Mid-plane gas temperature of a uniformly heated slab: comments in the margin

The line under comment reads

T₀ = T_w [1 + (s+1) q L²/(8 κ_w T_w)]^(1/(s+1)).

[1] Beside “slab”
The coordinate x runs from −L/2 to L/2, with the mid-plane at x = 0. Both walls hold the adjacent gas at T_w. The state is steady, heat crosses the neutral gas by conduction alone, and κ = κ_w (T/T_w)^s with s > −1. The heating q is uniform and positive.

The setting is a hydrogen plasma source with L = 8 cm and q = 50 kW/m³. The model takes the assumed values T_w = 300 K, κ_w = 0.2 W/(m K) and s = 0.7. All temperatures below belong to this model.

[2] Beside “absorbed power”
Let p be the electrical power absorbed by electrons and ions, in the plasma and its sheaths together, divided by the slab volume. The discharge is electropositive, and each electron–ion pair created in the volume ends at a wall. Per pair, the absorbed energy is divided into three parts, with assumed values:

ε_g = 30 eV becomes heat in the neutral gas;
ε_r = 50 eV leaves as radiation, which the walls absorb;
ε_w = 40 eV is released at the walls by arriving electrons, ions and atoms, recombination energy included.

The sum is ε_T = ε_g + ε_r + ε_w = 120 eV. If G pairs are created per volume and time, then q = G ε_g and p = G ε_T. In the setting this gives p = 200 kW/m³. By symmetry each wall receives the pair flux Γ = GL/2 = 4.16 × 10²⁰ m⁻² s⁻¹.

[3] WRONG ATTEMPT: the answer in line (d) is false
Known are p, L, T_w, κ_w and s; the mid-plane temperature is sought.

(a) In the steady state, the absorbed power leaves through the walls at the rate at which it is supplied.
(b) All of it therefore passes through the neutral gas as heat, so q = p.
(c) Conduction then requires κ dT/dx = −p x.
(d) Integration from the mid-plane to the wall gives

T₀* = T_w [1 + (s+1) p L²/(8 κ_w T_w)]^(1/(s+1)) = 821 K. (Wrong.)

The asterisk marks the wrong value throughout.

[4] Beside (d): the symptom
Add up what arrives at one wall, per unit area. Line (c), taken at x = L/2, gives a conducted flux

pL/2 = 8 kW/m².

Radiation and arriving particles bring a further

Γ(ε_r + ε_w) = 6 kW/m².

The wall would receive 14 kW/m². The supply is the power absorbed in half the slab, pL/2 = 8 kW/m². More energy would leave than enters, which contradicts line (a).

With η = ε_g/ε_T, the ratio of outflow to supply is 1 + (1 − η) = 2 − η, here 1.75. Neither κ_w nor s appears in it, so no change of the conductivity can remove the contradiction.

[5] Beside (b): the faulty line
Line (a) is sound: it states that all the energy reaches the walls. Line (b) adds a claim about the route, and that claim does not follow. Radiation crosses the gas without heating it in this model, and the energy ε_w is released at the walls. Neither part is a source term in the heat equation of the gas. Lines (c) and (d) are correct consequences of the false line (b).

The replacement for (b) is

q = G ε_g = (ε_g/ε_T) p = η p,

with η = 0.250 in the setting. This returns q = 50 kW/m³.

[6] Beside “integrating twice”: the mended derivation
The steady heat equation is

d/dx (κ dT/dx) = −q.

The two halves of the slab are mirror images, so dT/dx = 0 at x = 0. The first integration, from 0 to x, gives

κ dT/dx = −q x.

Here κ depends on T, and T depends on x. No profile has to be guessed, because κ (dT/dx) dx = κ dT turns the left side into an integral over temperature. From the mid-plane to the wall,

∫ κ dT (from T₀ to T_w) = −q ∫ x dx (from 0 to L/2) = −qL²/8.

Exchanging the limits on the left removes both minus signs:

∫ κ dT (from T_w to T₀) = qL²/8.

For the power law, the left side is

[κ_w T_w/(s+1)] [(T₀/T_w)^(s+1) − 1].

Solving for T₀ gives

T₀ = T_w [1 + (s+1) q L²/(8 κ_w T_w)]^(1/(s+1)), with q = ηp.

The setting yields T₀ = 468 K.

Stopping the second integration at a general x gives the whole profile:

T(x) = T_w {1 + (s+1) q (L²/4 − x²)/(2 κ_w T_w)}^(1/(s+1)).

It equals T_w at x = ±L/2 and has its maximum at x = 0.

[7] Beside the mended result: the energy account closes
The conducted flux at one wall is now qL/2 = 2 kW/m². Together with the 6 kW/m² from radiation and particles, it makes 8 kW/m², equal to the supply pL/2.

[8] Beside the exponent 1/(s+1)
Write a = qL²/(8 κ_w T_w), which is 0.667 here. A constant conductivity κ_w means s = 0 and gives T_w(1 + a) = 500 K. For s > 0, Bernoulli’s inequality states (1 + a)^(s+1) > 1 + (s+1)a. Hence T₀ < T_w(1 + a): a conductivity that rises with temperature lowers the mid-plane temperature at the same q.

As s approaches −1 from above, the formula tends to T₀ = T_w exp(a). Direct integration of κ = κ_w T_w/T gives the same expression.

[9] Beside the two temperatures: the size of the error
The slip raises the mid-plane temperature from 468 K to 821 K. The error is 352 K, or 75.2 % of the correct absolute temperature.

The correct and the wrong temperature profiles meet at the walls and lie furthest apart at the mid-plane, where T₀ is read. Both curves are the profile T(x) of [6], one with q = ηp and the other with the false q = p, for L = 8 cm, p = 200 kW/m³, T_w = 300 K, κ_w = 0.2 W/(m K) and s = 0.7.

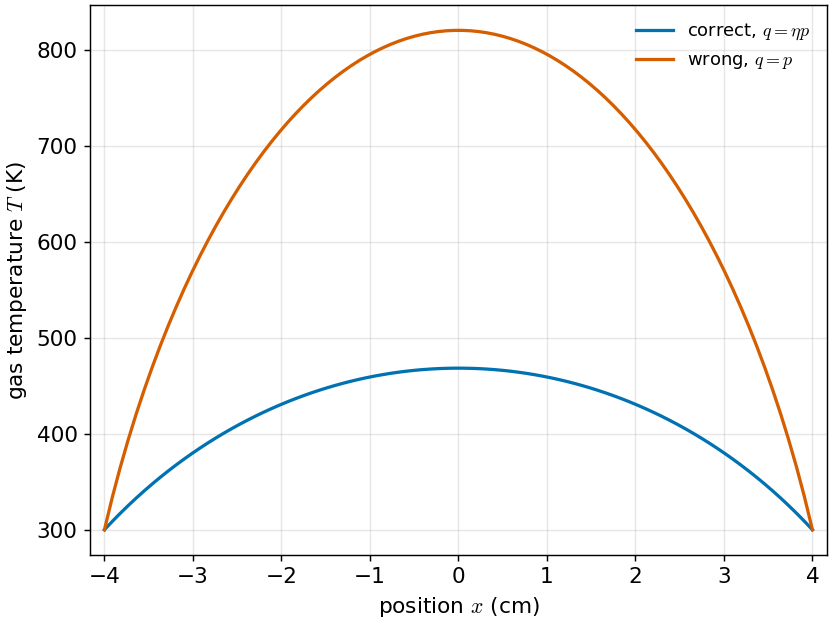

The heating itself was overstated by the factor 1/η = 4. To see how this factor reaches the temperature, put b = (s+1)a. Then

T₀*/T₀ = [(1 + b/η)/(1 + b)]^(1/(s+1)).

Since η < 1, we have η + b < 1 + b, so the fraction in brackets is smaller than 1/η. The temperature ratio therefore stays below η^(−1/(s+1)), which is 2.26 here, and tends to that bound as b → ∞. For b → 0 it tends to 1. In the setting it is 1.75.

[10] Beside “neutral density” in the global model
Take the neutrals as an ideal gas at uniform pressure P, so that n = P/(k_B T). At the same P, the wrong temperature gives a mid-plane density of 57.1 % of the correct one. With a fixed ionization rate coefficient K, the local ionization frequency Kn is reduced to the same percentage. The misplaced power thus enters the particle balance as well as the gas temperature.